# By what angle does an air-core focus coil rotate the image at 50 kV?

I am working out the focus coil of an electron-beam writer running at 50 kV. As a model I take one thin circular winding without iron, with an assumed radius $a$ of 10 mm and an assumed excitation $NI$ of 500 ampere-turns. I need its focal length and the angle by which it rotates the image, because I want to place a pattern point 100 µm from the axis in the image plane.

An electron in a magnetic field goes round at the cyclotron frequency. Can I integrate that frequency over the transit time to get the angle? And how does the focal length follow?

## Answer

No, that gives twice the angle. The image turns at the Larmor frequency, which is half the cyclotron frequency, and the same half is what makes the coil focus.

### Premises and conventions

The electron has charge $-e$ and rest mass $m$, has been accelerated from rest through the voltage $V$, and travels towards $+z$. The azimuth $\varphi$ is right-handed about $+z$, and the current flows in the sense of increasing $\varphi$. Dots denote $d/dt$ and primes $d/dz$.

The magnetic field is static and rotationally symmetric. There is no electric field in the lens, and the electrons do not interact. The speed $v$ and the Lorentz factor $\gamma$ are therefore constant. From $(pc)^2=(eV)^2+2eVmc^2$, the momentum is

$$p=\gamma mv=\sqrt{2meV^\ast},\qquad V^\ast=V\left(1+\frac{eV}{2mc^2}\right).\tag{1}$$

Your relativistically corrected voltage $V^\ast$ is 52.4 kV.

The rays are paraxial: the equations of motion are kept to first order in the distance $r$ from the axis and in the slope. Then $\dot z=v$, and with $B(z)$ the field on the axis, $\nabla\cdot\mathbf B=0$ gives

$$B_z=B(z),\qquad B_r=-\tfrac12\,rB'(z).\tag{2}$$

For your winding, placed at $z=0$, the Biot–Savart law gives

$$B(z)=\frac{\mu_0NI\,a^2}{2(a^2+z^2)^{3/2}},$$

with a peak of 31.4 mT. The substitution $z=a\tan\psi$ leads to integrals of $\cos\psi$ and $\cos^4\psi$, with the results

$$\int_{-\infty}^{\infty}B\,dz=\mu_0NI,\qquad \int_{-\infty}^{\infty}B^2\,dz=\frac{3\pi(\mu_0NI)^2}{32a}.\tag{3}$$

### The wrong attempt

**This attempt contains a false step, and its answer is wrong.**

In an axial field $B$, the transverse velocity of the electron turns at the cyclotron frequency

$$\omega_c=\frac{eB}{\gamma m}.\tag{W1}$$

So, the argument goes, the electron circles the axis at that rate:

$$\dot\varphi=\omega_c.\tag{W2}$$

With $dt=dz/v$ and equation (1), the accumulated angle is

$$\theta_{\text{wrong}}=\frac ep\int B\,dz=\sqrt{\frac{e}{2mV^\ast}}\int B\,dz.\tag{W3}$$

For your coil this gives the wrong value 46.6°.

### The symptom: the lens does not focus

Try to get the focal length from the same motion. The radial component of the Lorentz force $-e\,\mathbf v\times\mathbf B$ gives

$$\gamma m(\ddot r-r\dot\varphi^2)=-er\dot\varphi B,$$

or

$$\ddot r=r\dot\varphi\,(\dot\varphi-\omega_c).\tag{4}$$

Inserting (W2) makes $\ddot r=0$. The whole magnetic force is spent on holding the electron on a circle about the axis. A ray arriving parallel to the axis would keep its radius whatever the current, so the attempt assigns a rotation to an image that its own rays cannot form.

### The faulty line

The false step is (W2). Line (W1) is the rate at which the *velocity* turns, whereas $\dot\varphi$ is the rate at which the *position* turns as seen from the lens axis.

A uniform field shows the difference. Write $w=x+iy$, and let an electron leave the axis at $t=0$ with transverse velocity $v_\perp$ along $x$. By (W1), $\dot w=v_\perp e^{i\omega_ct}$, which integrates to

$$w=\frac{v_\perp}{i\omega_c}\left(e^{i\omega_ct}-1\right)=\frac{2v_\perp}{\omega_c}\sin\!\left(\frac{\omega_ct}{2}\right)e^{i\omega_ct/2}.$$

Until the electron returns to the axis, its azimuth is $\omega_ct/2$. Its orbit is a circle that passes through the axis, while (W2) treats it as a circle centred on the axis.

The half survives in a nonuniform field. With (2), the torque about the axis is

$$\frac{d}{dt}\left(\gamma mr^2\dot\varphi\right)=er\,(\dot rB_z-\dot zB_r)=\frac{d}{dt}\left(\tfrac12er^2B\right).$$

Hence $\gamma mr^2\dot\varphi-\tfrac12er^2B$ is constant, which is Busch's theorem. The constant is zero for a ray that starts on the axis or arrives parallel to it from a field-free region. For those rays (W2) must be replaced by

$$\dot\varphi=\frac{eB}{2\gamma m}=\frac{\omega_c}{2}\equiv\omega_L,\tag{5}$$

the Larmor frequency. Equation (4) now reads $\ddot r=-\omega_L^2r$, and the restoring force has appeared.

### The mended derivation

An image also involves skew rays, for which Busch's constant is not zero, so we return to the complex coordinate $w$. By (2), $B_x+iB_y=-\tfrac12B'w$, and the two transverse components of the Lorentz force combine into

$$\gamma m\ddot w=ieB\,\dot w+\tfrac i2\,evB'w.$$

Replacing $d/dt$ by $v\,d/dz$ gives

$$w''=2ik\,w'+ik'w,\qquad k(z)=\frac{\omega_L}{v}=\frac{eB}{2p}=\sqrt{\frac{e}{8mV^\ast}}\,B(z).\tag{6}$$

Now put $w=u\,e^{i\theta(z)}$, where $\theta$ is a real angle that vanishes in the object plane $z_o$ and is otherwise still free. Then

$$u''+2i(\theta'-k)\,u'+\left[i(\theta''-k')+\theta'(2k-\theta')\right]u=0.$$

The choice $\theta'=k$ removes both imaginary coefficients and leaves

$$u''+k^2u=0.\tag{7}$$

**Rotation.** Equation (7) has real solutions $g$ and $h$ with $g=1$, $g'=0$, $h=0$, $h'=1$ at $z_o$. A general ray is $u=u(z_o)\,g+u'(z_o)\,h$. In a later plane $z_i$ where $h$ vanishes, the starting slope drops out:

$$w(z_i)=g(z_i)\,e^{i\theta(z_i)}\,w(z_o).$$

All paraxial rays from one object point therefore meet there. The image has the real magnification $g(z_i)$ and is turned by $\theta(z_i)=\int_{z_o}^{z_i}k\,dz$. A negative magnification is an inversion, and $\theta$ is counted in addition to it.

**Focal length.** Take the lens to be thin: $u$ is treated as constant across the field, and the object and image lie outside the field, so that the integrals extend over the whole axis. Integrating (7) across the lens gives a change of slope $\Delta u'=-u\int k^2dz$. A thin lens is defined by $\Delta u'=-u/f$, so

$$\boxed{\;\frac1f=\frac{e}{8mV^\ast}\int_{-\infty}^{\infty}B^2\,dz,\qquad \theta=\sqrt{\frac{e}{8mV^\ast}}\int_{-\infty}^{\infty}B\,dz\;}\tag{8}$$

These are Busch's formulas, for paraxial, non-interacting electrons of one energy in a thin, static, round and purely magnetic lens. The mass in them is the rest mass, since $V^\ast$ carries the relativistic correction. Reversing the current reverses $\theta$ and leaves $f$ unchanged.

### The size of the error for your coil

Inserting (3) into (8) gives

$$\theta=\frac{e\mu_0NI}{2p},\qquad f=\frac{32a}{3\pi\theta^2},$$

with $\theta$ in radians.

| Quantity | Cyclotron frequency (wrong) | Larmor frequency (correct) |
|---|---|---|
| Rotation per length at the coil centre | 2.33 °/mm | 1.17 °/mm |
| Image rotation | 46.6° | 23.3° |
| Focal length implied by (4) | no focus | 205 mm |

The focal length is 20.5 coil radii. If you bypassed (4) and put the doubled rate in place of $k$ in (7), you would get another wrong result, $f/4$, or 51.3 mm.

For imaging at unit magnification, the object and image planes lie at $z=\mp2f$. The field between them supplies the fraction $2f/\sqrt{4f^2+a^2}$ of the first integral in (3), so extending the limits to infinity adds 0.0069° to the rotation.

The cyclotron frequency gives twice the Larmor angle at every point along the axis, as the plot of the angle accumulated from $-\infty$ to $z$ shows for your coil ($a$ = 10 mm, $NI$ = 500 ampere-turns) at 50 kV. The wrong curve rises towards 46.6° and the correct one towards 23.3°. Both gain 71% of their total within one coil radius on either side of the winding.

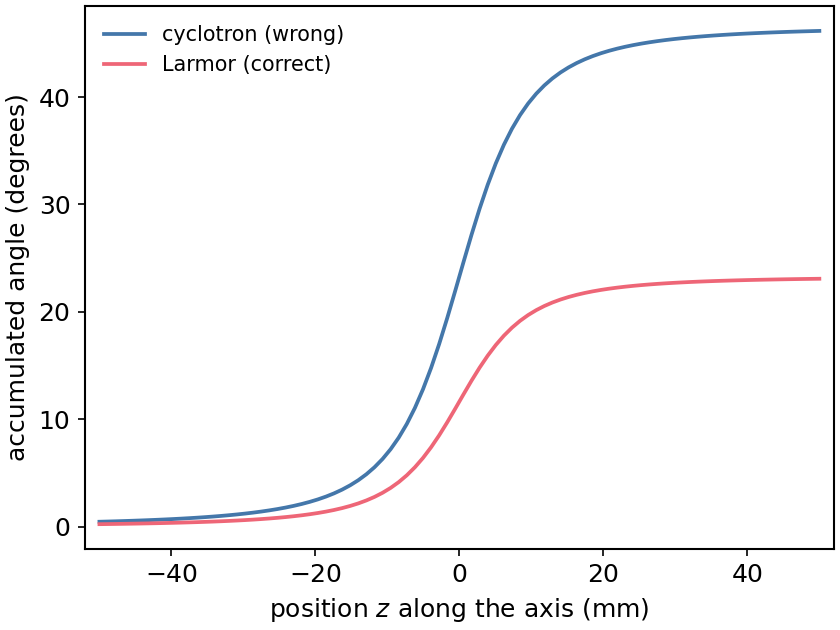

The slip itself overstates the rotation by a factor of 2, an excess of 23.3°. If you pre-rotate the pattern to cancel $\theta_{\text{wrong}}$, the written pattern is left turned by $-\theta$. A point at distance $\rho$ from the axis then misses its target by the chord

$$\delta=2\rho\sin\frac{\theta}{2}.$$

For your point at 100 µm, the miss is **40.4 µm**.